\section{Optimum number of steps in stepwise capacitor charging}

A capacitance $C$ is charged from zero to a voltage $V$ within a total time $T$. It is connected in turn to $N$ ideal voltage sources, each through its own switch. More steps reduce the heat produced by the charging current. They also require more switches, and each switch must have a lower resistance because less time remains for its step. The energy that drives the gates therefore grows with $N$, and the sum of the two energies has a minimum.

\subsection{Model and conventions}

A switch in its on state is a constant resistance $R$. Its gate energy $E_g$ is the energy drawn from the gate-drive supply in one complete on--off cycle. Making the switch wider by a factor $w$ multiplies $E_g$ by $w$ and divides $R$ by $w$, so the product
\begin{equation}
 g=E_gR
 \label{eq:g}
\end{equation}
does not depend on the width. Its unit is $\mathrm{J\,\Omega}$. The same $g$ is assigned to all switches.

Each switch conducts for $m$ time constants, where $m$ is a fixed number set by the required settling. A step is called settled when the voltage left across its switch at the end is set to zero in the energy balance. The steps follow one another without overlap or gaps, and each switch completes one on--off cycle during the charging of $C$. The energy to be minimised is the heat produced in the switches by the charging current plus the gate energy of all switches. The energy stored in $C$ and the later discharge of $C$ are not part of this sum.

The result to be derived is
\begin{equation}
 N_*=\left(\frac{V^2T}{4mg}\right)^{1/3},
 \label{eq:result}
\end{equation}
where $N_*$ is the minimising value when $N$ is treated as a positive real number. The whole number of steps follows from a separate criterion below.

\subsection{First derivation: Joule heat and a stationary point}

Let the sources have the equally spaced voltages $kV/N$ with $k=1,\ldots,N$, and let all steps have the same duration $T/N$. At the start of a settled step the capacitor is at the voltage of the previous source, so the voltage across the closing switch is $V/N$. Kirchhoff's voltage law for the loop of source, resistance and capacitor gives an exponential decay of this difference. With $t$ measured from the start of the step, the current is
\begin{equation}
 i(t)=\frac{V}{NR}\,e^{-t/(RC)} .
\end{equation}
The heat of one settled step is the integral of $i^2R$ over the complete decay:
\begin{equation}
 Q_1=\int_0^\infty \frac{V^2}{N^2R}\,e^{-2t/(RC)}\,dt
 =\frac{V^2}{N^2R}\,\frac{RC}{2}
 =\frac{CV^2}{2N^2}.
\end{equation}
The resistance has cancelled. The $N$ steps together produce
\begin{equation}
 Q=NQ_1=\frac{CV^2}{2N}.
 \label{eq:heat}
\end{equation}

The resistance returns through the time limit. Each step lasts $m$ time constants, so
\begin{equation}
 mRC=\frac{T}{N},\qquad R=\frac{T}{NmC}.
 \label{eq:R}
\end{equation}
By \eqref{eq:g}, one switch of this resistance needs the gate energy
\begin{equation}
 E_g=\frac{g}{R}=\frac{NmgC}{T}.
\end{equation}
One factor of $N$ appears here because each switch has less time. A second factor comes from the number of switches. The total energy is
\begin{equation}
 E(N)=\frac{CV^2}{2N}+\frac{mgC}{T}N^2 .
 \label{eq:total}
\end{equation}

For real $N>0$ the first two derivatives are
\begin{align}
 \frac{dE}{dN}&=-\frac{CV^2}{2N^2}+\frac{2mgC}{T}N,\\
 \frac{d^2E}{dN^2}&=\frac{CV^2}{N^3}+\frac{2mgC}{T}.
\end{align}
The second derivative is positive, so $E$ is strictly convex and a stationary point is its unique minimum. Setting the first derivative to zero gives
\begin{equation}
 \frac{CV^2}{2N^2}=\frac{2mgC}{T}N
 \quad\Longrightarrow\quad
 N^3=\frac{V^2T}{4mg},
 \label{eq:stationary}
\end{equation}
which is \eqref{eq:result}.

\subsection{Second derivation: source work and inequalities}

This route uses neither the waveform of the current nor a derivative, and it leaves the step heights and durations free. Let step $k$ raise the capacitor voltage by $v_k$ in a time $t_k>0$, with
\begin{equation}
 \sum_{k=1}^N v_k=V,\qquad \sum_{k=1}^N t_k=T.
 \label{eq:constraints}
\end{equation}
The voltage of source $k$ is $V_k=v_1+\cdots+v_k$, and $V_0=0$.

During settled step $k$ the charge $Cv_k$ leaves a source at voltage $V_k$. The source therefore does the work $Cv_kV_k$. Energy conservation gives the heat as the work of all sources minus the energy stored at the end:
\begin{equation}
 Q=C\sum_{k=1}^N v_kV_k-\frac{CV^2}{2}.
\end{equation}
Since $V_{k-1}=V_k-v_k$, the square of the final voltage can be written as a telescoping sum,
\begin{equation}
 V^2=\sum_{k=1}^N\left(V_k^2-V_{k-1}^2\right)
 =\sum_{k=1}^N\left(2v_kV_k-v_k^2\right).
\end{equation}
Inserting this expression for $V^2$ leaves
\begin{equation}
 Q=\frac{C}{2}\sum_{k=1}^N v_k^2 .
\end{equation}

The switch of step $k$ must satisfy $t_k=mR_kC$. Its gate energy is $g/R_k=mgC/t_k$, and the total energy becomes
\begin{equation}
 E=\frac{C}{2}\sum_{k=1}^N v_k^2+mgC\sum_{k=1}^N\frac{1}{t_k}.
\end{equation}
The Cauchy--Schwarz inequality bounds both sums under the constraints \eqref{eq:constraints}:
\begin{align}
 V^2&=\left(\sum_{k=1}^N 1\cdot v_k\right)^2\le N\sum_{k=1}^N v_k^2,\\
 N^2&=\left(\sum_{k=1}^N\sqrt{t_k}\,\frac{1}{\sqrt{t_k}}\right)^2
 \le T\sum_{k=1}^N\frac{1}{t_k}.
\end{align}
Equality holds in the first line when all $v_k$ are equal, and in the second when all $t_k$ are equal. Both conditions can be met together. For a given $N$ the least energy is therefore
\begin{equation}
 E(N)=\frac{A}{N}+BN^2,\qquad
 A=\frac{CV^2}{2},\qquad B=\frac{mgC}{T}.
 \label{eq:AB}
\end{equation}

It remains to choose $N$. Split the first term into two equal parts and apply the inequality between the arithmetic and geometric means to three positive terms:
\begin{equation}
 \frac{A}{2N}+\frac{A}{2N}+BN^2
 \ge 3\left(\frac{A}{2N}\,\frac{A}{2N}\,BN^2\right)^{1/3}
 =3\left(\frac{A^2B}{4}\right)^{1/3}.
\end{equation}
The right-hand side does not contain $N$. Equality requires the three terms to be equal, which means
\begin{equation}
 \frac{A}{2N}=BN^2
 \quad\Longrightarrow\quad
 N^3=\frac{A}{2B}=\frac{V^2T}{4mg}.
 \label{eq:balance}
\end{equation}
This is again \eqref{eq:result}.

\subsection{What each route assumes}

Both routes use the model stated at the start: a constant capacitance, ideal sources, settled steps, a common value of $g$, a fixed $m$, and a time $T$ that is filled by the settling intervals. Both count one gate cycle per switch. Resistance outside the switches and capacitance added by the switches to the charged node are set to zero.

The first route assumes in addition that the voltage steps are equal and that the durations are equal. It uses a constant on-resistance to obtain the exponential current and its heat. It treats $N$ as a continuous variable in order to differentiate.

The second route does not assume equal steps or equal durations; it derives both as conditions for the minimum. Its heat follows from charge and energy conservation, so this part of the argument requires complete settling but no particular current waveform. The constant resistance enters through the timing rule $t_k=mR_kC$ and through $g$. The inequality between means holds for every positive $N$, and its bound is reached at a whole number of steps when $N_*$ is itself a whole number.

\subsection{Consequences and the whole-number optimum}

Equation \eqref{eq:balance} shows that at $N=N_*$ the gate energy is half the heat of the charging current. The minimum energy is thus
\begin{equation}
 E(N_*)=\frac{3A}{2N_*}
 =\frac{3}{4}\,CV^2\left(\frac{4mg}{V^2T}\right)^{1/3}.
 \label{eq:emin}
\end{equation}
The capacitance cancels from $N_*$ because both energies are proportional to it. At fixed $V$, $m$ and $g$, a time eight times as long doubles $N_*$ and halves the minimum energy.

For whole numbers, compare $N$ with $N+1$. Using $A=2BN_*^3$ in \eqref{eq:AB},
\begin{equation}
 E(N+1)-E(N)=\frac{2B}{N(N+1)}
 \left[N\left(N+\tfrac12\right)(N+1)-N_*^3\right].
 \label{eq:integer}
\end{equation}
An additional step saves energy as long as the bracket is negative. The product in the bracket increases with $N$. The optimum is therefore the smallest whole number $N\ge1$ for which
\begin{equation}
 N\left(N+\tfrac12\right)(N+1)\ge N_*^3 .
 \label{eq:rule}
\end{equation}
If equality holds, $N$ and $N+1$ steps need the same energy.

\subsection{A memory bus}

A memory bus with a capacitance of 20~pF is charged to 1.8~V in 20~ns. The bus is modelled as a single lumped capacitance. The switches are described by assumed parameters: a reference switch has an on-resistance of 2500~$\Omega$ and a linear gate capacitance $C_g$ of 2~fF, its gate swing $V_g$ is 1.8~V, and each step lasts 5 time constants. Charging the gate draws the charge $C_gV_g$ from a supply at $V_g$, and discharging it to ground draws no further energy from that supply. One cycle thus costs $E_g=C_gV_g^2$, and
\begin{equation}
 g=C_gV_g^2R .
\end{equation}
The value is 1.62 × 10⁻¹¹~$\mathrm{J\,\Omega}$. Equation \eqref{eq:result} then gives $N_*=$ 5.848.

The whole-number rule compares $N_*^3=$ 200 with the product in \eqref{eq:rule}. This product is 165 for five steps and 273 for six steps. Six is the smallest number that satisfies the rule. The energies of the model confirm the choice:

\begin{center}
\begin{tabular}{rrrrr}
\hline
$N$ & $R$ ($\Omega$) & heat (pJ) & gates (pJ) & total (pJ)\\
\hline
1 & 200 & 32.400 & 0.081 & 32.481\\
4 & 50 & 8.100 & 1.296 & 9.396\\
5 & 40 & 6.480 & 2.025 & 8.505\\
6 & 33.3 & 5.400 & 2.916 & 8.316\\
7 & 28.6 & 4.629 & 3.969 & 8.598\\
8 & 25 & 4.050 & 5.184 & 9.234\\
\hline
\end{tabular}
\end{center}

With six steps the total is 0.256 times the total for one step. By \eqref{eq:R} each of the six switches has an on-resistance of 33.3~$\Omega$, which makes it 75 times as wide as the reference switch. Its gate cycle costs 0.486~pJ.

Adding the heat $A/N$ and the gate energy $BN^2$ in \eqref{eq:AB} gives the total energy, which is plotted with both contributions against $N$, taken as continuous, for the bus with $C=$ 20~pF, $V=$ 1.8~V, $T=$ 20~ns, $m=$ 5 and $g=$ 1.62 × 10⁻¹¹~$\mathrm{J\,\Omega}$. The total has a shallow minimum at $N_*=$ 5.85. This lies to the left of the crossing of the two contributions, since the gate energy at the minimum is only half the heat.

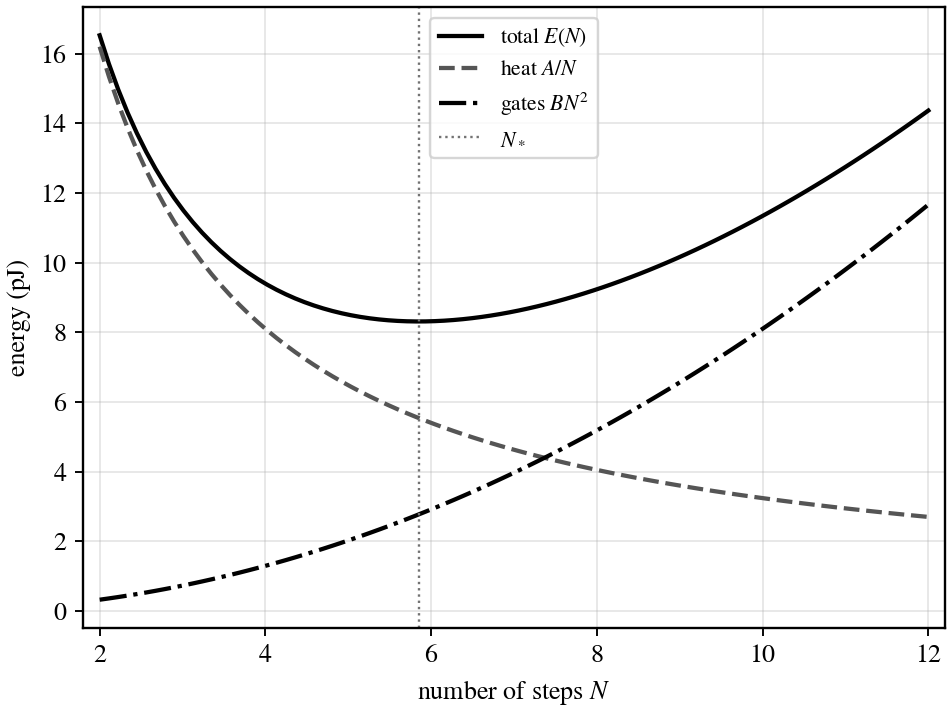

\subsection{Effect of incomplete settling}

The premise of settled steps can be tested within the same model. Let $r=e^{-m}$ be the fraction of the switch voltage that remains after $m$ time constants, and let $x_k$ be the voltage across switch $k$ at the start of its step. With equally spaced sources,
\begin{equation}
 x_1=\frac VN,\qquad x_{k+1}=\frac VN+r\,x_k,
 \qquad x_k=\frac VN\,\frac{1-r^k}{1-r}.
\end{equation}
Integrating the Joule heat over the finite duration $mRC$ gives $\tfrac12Cx_k^2(1-r^2)$ for step $k$. Since $V/N\le x_k<V/[N(1-r)]$, the heat $Q_m$ of all $N$ steps obeys
\begin{equation}
 (1-r^2)\,\frac{CV^2}{2N}\le Q_m<
 \frac{1+r}{1-r}\,\frac{CV^2}{2N}.
 \label{eq:bracket}
\end{equation}
For the assumed $m$ the lower factor is 0.999955 and the upper factor is 1.0136. After six steps the bus is 2.04 mV below its target.

The optimum of six steps survives this correction. Add the gate energy $BN^2$ to both bounds in \eqref{eq:bracket}, and call the results $F(N)$ for the lower and $U(N)$ for the upper bound. For the bus, $U(6)$ is 8.389~pJ, whereas $F(5)$ is 8.505~pJ and $F(7)$ is 8.597~pJ. Since $F(6)\le U(6)$, the convex function $F$ is larger at five and at seven than at six. It therefore decreases up to $N=5$ and increases from $N=7$ onward. Every whole number other than six has an energy of at least $F(5)$ or $F(7)$, and both exceed the energy of six steps.